Dear colleague,

The sharp colour boundary that you place inside the neutral layer between two stacked junctions rests on the assumption that no carrier recombines in that layer. I show below that a finite lifetime splits this boundary into two, one for each junction, with a slab between them that counts as dead. I derive the width and position of that slab to first order in the inverse lifetime, and evaluate them for a model silicon layer 2 µm thick under 650 nm light.

My premises are these. Depth z increases away from the illuminated surface. The neutral layer extends from the upper depletion edge at z₁ to the lower one at z₁ + h. Both edges are fixed, and I write x = z − z₁. The layer is laterally uniform, uniformly p-doped and free of electric field. It is in a steady state at low injection, so that its excess electrons diffuse with a constant coefficient D and recombine with a constant lifetime τ. Both depletion edges are perfect sinks. The light makes a single downward pass with absorption coefficient a, and each absorbed photon creates one pair. If Φ is the photon flux arriving at z₁, the generation rate is G = aΦ exp(−ax), and the excess electron density n obeys

D d²n/dx² − n/τ + G = 0,   n(0) = n(h) = 0.   (1)

The layer delivers the electron flux J₁ = D dn/dx, taken at x = 0, to the upper junction, and J₂ = −D dn/dx, taken at x = h, to the lower one. These fluxes exclude charge generated outside the layer, which you should subtract from your junction signals before comparing.

With the diffusion length L = √(Dτ), the dimensionless variables are

s = x/h,   u = ah,   λ = h/L,   ε = λ² = h²/(Dτ).

The assumption under examination is ε = 0. I denote the average of a function F over the generation profile by

⟨F⟩ = (1/f) ∫₀¹ F(s) exp(−us) ds,   f = [1 − exp(−u)]/u.

In this notation the layer absorbs the photon flux Φ[1 − exp(−u)] = Φuf.

To see where the assumption enters, take any function P that satisfies D d²P/dx² = P/τ. Multiply (1) by P and integrate the diffusion term by parts twice. The integrals containing n cancel, and because n vanishes at both edges there remains

∫₀ʰ G P dx = P(0) J₁ + P(h) J₂.

Choose P₁ equal to 1 at the upper edge and 0 at the lower, and P₂ the other way round. Then

J₁ = Φuf ⟨P₁⟩,   J₂ = Φuf ⟨P₂⟩,   d²P/ds² = εP.   (2)

The argument holds for any generation profile, so P₁(s) and P₂(s) are the probabilities that an electron created at s reaches the upper and the lower junction. The lifetime appears in (2) at a single place, the curvature εP. Setting ε = 0 therefore does two things. It makes the probabilities straight lines, P₁ = 1 − s and P₂ = s, and it makes their sum equal to 1 at every depth. The averages then give

J₁/Φ = 1 − f,   J₂/Φ = f − exp(−u).   (3)

Now imagine a sharp boundary at x₀ that sends every electron created above it upward and every electron created below it downward. It would give J₁/Φ = 1 − exp(−ax₀) and J₂/Φ = exp(−ax₀) − exp(−u). These are two conditions on one unknown. They are compatible because P₁ + P₂ = 1, and both reduce to exp(−ax₀) = f. The boundary lies at the depth

z₁ + x₀ = z₁ − (1/a) ln{[1 − exp(−ah)]/(ah)}.   (4)

Writing f = exp(−u/2) sinh(u/2)/(u/2) and using ln[(sinh y)/y] = y²/6 + O(y⁴), you obtain

x₀ = h/2 − ah²/24 + O(a³h⁴).   (5)

I call h/2 − x₀ the colour offset. It contains the whole dependence of the boundary on wavelength, and it is the length against which I shall measure the correction.

With ε > 0, the solutions of (2) that meet the edge conditions are

P₁ = sinh[λ(1 − s)]/sinh λ,   P₂ = sinh(λs)/sinh λ.

Two integrations by parts show that (λ² − u²) times the integral of P exp(−us) from 0 to 1 equals the change of (dP/ds + uP) exp(−us) between those limits. Inserting P₁ and P₂ gives

J₁/Φ = u [u − λ coth λ + exp(−u) λ/sinh λ]/(u² − λ²),
J₂/Φ = u [λ/sinh λ − exp(−u)(u + λ coth λ)]/(u² − λ²),   (6)

where the limit is to be taken if λ = u. For λ → 0 these return to (3).

Since sinh is convex for positive arguments, each probability now lies below its straight line throughout the interior of the layer. Thus J₁ + J₂ is less than the absorbed flux, whereas a single sharp boundary, wherever you put it, distributes the whole of that flux. Each junction needs a boundary of its own. I define x₋ for the upper junction and x₊ for the lower one by

exp(−ax₋) = 1 − J₁/Φ,   exp(−ax₊) = J₂/Φ + exp(−u).   (7)

Both fluxes are smaller than in (3), so x₋ < x₀ < x₊. At the given a, the layer delivers the same signals as one that collects everything above x₋ upward, collects everything below x₊ downward, and loses everything created in between. This equivalent dead slab has the width w = x₊ − x₋ and the midpoint xₘ = (x₊ + x₋)/2.

For the first correction, write P₁ = 1 − s − εq₁ and P₂ = s − εq₂, dropping terms of order ε². Equation (2) requires −d²q₁/ds² = 1 − s and −d²q₂/ds² = s, with both functions vanishing at both edges. The solutions are

q₁ = s(1 − s)(2 − s)/6,   q₂ = s(1 − s²)/6.   (8)

The probability of recombining is therefore ε(q₁ + q₂) = εs(1 − s)/2. This equals t/τ, where t = x(h − x)/(2D) solves D d²t/dx² = −1 with t = 0 at both edges and is thus the mean time an electron needs to diffuse out of the layer. To first order, the loss is the mean escape time divided by the lifetime.

By (2), the flux Jᵢ falls by Φufε⟨qᵢ⟩ for i = 1, 2. The definitions (7) become exp(−ax₋) = f(1 + εu⟨q₁⟩) and exp(−ax₊) = f(1 − εu⟨q₂⟩). Taking logarithms, and keeping the first order in ε at any u, I find

x₋ − x₀ = −εh⟨q₁⟩,   x₊ − x₀ = εh⟨q₂⟩.   (9)

Integration of the polynomials (8) gives the averages:

⟨q₁⟩ = {[2 + exp(−u)]/6 − (1 − f)/u}/(u²f),
⟨q₂⟩ = {[1 + 2 exp(−u)]/6 − [f − exp(−u)]/u}/(u²f).   (10)

Equations (9) and (10) are the correction to (4). The fraction of the electrons created in the layer that recombine is η = 1 − ⟨P₁⟩ − ⟨P₂⟩. To first order it is ε(⟨q₁⟩ + ⟨q₂⟩), which by (9) is also w/h.

For small u, expansion of the weight gives ⟨F⟩ = ∫₀¹ F ds − u ∫₀¹ (s − 1/2)F ds + O(u²). The first integral is 1/24 for both q₁ and q₂. The second is −1/720 for q₁ and +1/720 for q₂. Hence ⟨q₁⟩ = 1/24 + u/720 and ⟨q₂⟩ = 1/24 − u/720, and to first order in both ε and u,

w = h³/(12L²),   xₘ = h/2 − (ah²/24)(1 + ε/30).   (11)

The leading effect is thus a symmetric opening. Each boundary moves away from x₀ by h³/(24L²), a distance independent of a. The midpoint moves toward the surface by ah⁴/(720L²), which is smaller by the factor u/30.

You may instead extract a single boundary from the upper junction's share of the collected charge, r = J₁/(J₁ + J₂), treating the layer as if it lost nothing. That procedure defines a further depth xᵣ by

[1 − exp(−axᵣ)]/[1 − exp(−u)] = r.   (12)

Without recombination the share is r₀ = (1 − f)/(uf), and xᵣ = x₀. To first order in ε, the share changes by ε[r₀⟨q₂⟩ − (1 − r₀)⟨q₁⟩]. The slope of the left side of (12) at x₀ is af/(uf) = 1/h, so

xᵣ − x₀ = εh[r₀⟨q₂⟩ − (1 − r₀)⟨q₁⟩].   (13)

For small u one has r₀ = 1/2 + u/12, and (13) becomes xᵣ − x₀ = +ah⁴/(180L²). This displacement is downward, opposite to that of the midpoint and four times as large. The sign follows from the shares: the upper junction receives 1/2 + u/12 of the signal but bears 1/2 + u/60 of the loss, so the lower junction loses the larger fraction of its own signal.

The terms dropped from the collection probabilities can be bounded. Let K be the linear operation that turns a function F into the solution y of −d²y/ds² = F with y(0) = y(1) = 0. If F is non-negative, y is concave and hence non-negative, so K preserves inequalities. Equation (2) reads P₂ = s − εKP₂. Substituting it into itself, with Ks = q₂, gives

P₂ = s − εq₂ + ε²K(KP₂).

Because 0 ≤ P₂ ≤ s, the function K(KP₂) lies between zero and Kq₂. Two integrations give Kq₂ = q₂(7 − 3s²)/60, which is at most 7q₂/60. The reflection s → 1 − s gives the same bound for P₁. The first-order expression for either junction's lost flux is therefore an overestimate, by at most the fraction 7ε/60 of itself, for every u and ε.

Now take your setting, h = 2 µm at a wavelength of 650 nm. The photon energy of 1.91 eV exceeds the silicon band gap of 1.12 eV (compiled value at 300 K, Wing 2021), so the light can create pairs. As assumed parameters of a model layer I take a = 0.3 µm⁻¹ at this wavelength, D = 10 cm²/s and τ = 100 ns. All the numbers that follow belong to this model. It has L = 10 µm, u = 0.60 and ε = 0.040.

Without recombination, (4) puts the boundary at x₀ = 950.1 nm. The colour offset is 49.85 nm, against 50.00 nm from the leading term in (5). The averages (10) are ⟨q₁⟩ = 0.0422 and ⟨q₂⟩ = 0.0406. Here are the corrections in nanometres, with positive displacements pointing deeper into the layer. The first-order values come from (9) and (13), and the unexpanded ones from (6), (7) and (12).

Quantity | first order | unexpanded
x₋ − x₀ | −3.38 | −3.36
x₊ − x₀ | 3.25 | 3.24
w | 6.63 | 6.60
xₘ − x₀ | −0.0661 | −0.0644
xᵣ − x₀ | 0.263 | 0.263

The recombining fraction is η = 0.3300 %, against 0.3314 % in first order. The excess is 0.40 % of the first-order value, within the bound 7ε/60 = 0.47 %.

The size of the correction thus depends on what you measure. If you infer the boundary from the upper signal and a known Φ, recombination moves it upward by 6.7 % of the colour offset. If you use the lower signal and Φ, it moves downward by 6.5 % of that offset. If you use the share r, it moves downward by 0.53 % of the offset, less than a tenth of either of the other displacements.

To show the dependence on lifetime, I keep h and a and take four other assumed diffusion lengths. The last three columns are unexpanded.

L (µm) | w, first order (nm) | w (nm) | η (%) | xᵣ − x₀ (nm)
2 | 166 | 151 | 7.53 | 6.36
5 | 26.5 | 26.1 | 1.30 | 1.05
20 | 1.66 | 1.66 | 0.0828 | 0.0658
50 | 0.265 | 0.265 | 0.0133 | 0.0105

Recombination cancels the colour offset of the lower junction when x₊ returns to h/2. At leading order this requires h³/(24L²) = ah²/24, that is, L = √(h/a) = 2.58 µm. Solving x₊ = h/2 with the unexpanded flux (6) gives L = 2.48 µm.

The boundaries x₊ and x₋ open almost symmetrically about x₀ as recombination grows, while xᵣ moves only slightly downward. I plot the three unexpanded displacements against ε at fixed h = 2 µm and a = 0.3 µm⁻¹, together with the straight first-order lines (9), which increasingly overestimate the opening. The displacement of x₊ reaches the colour offset at ε = 0.65, which corresponds to the unexpanded diffusion length just found.

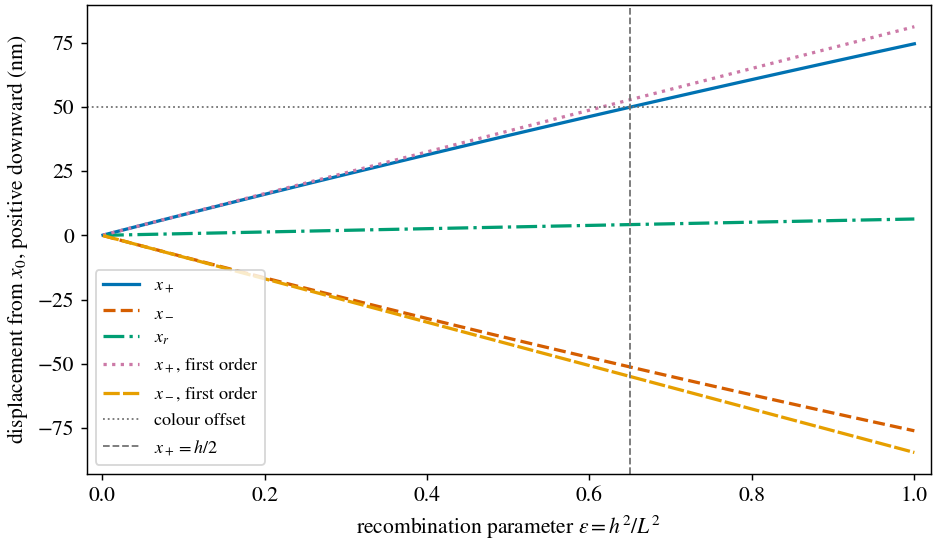

Finally, because the first-order loss is an upper bound, it gives you a sufficient condition for using the single boundary (4) to a chosen tolerance. The two junctions together then miss no more than a fraction η₀ of the charge created in the layer, provided that

L² ≥ h²(⟨q₁⟩ + ⟨q₂⟩)/η₀.

For η₀ = 1 %, the model layer meets this condition when L is at least 5.76 µm, which at the assumed D means a lifetime of at least 33.1 ns.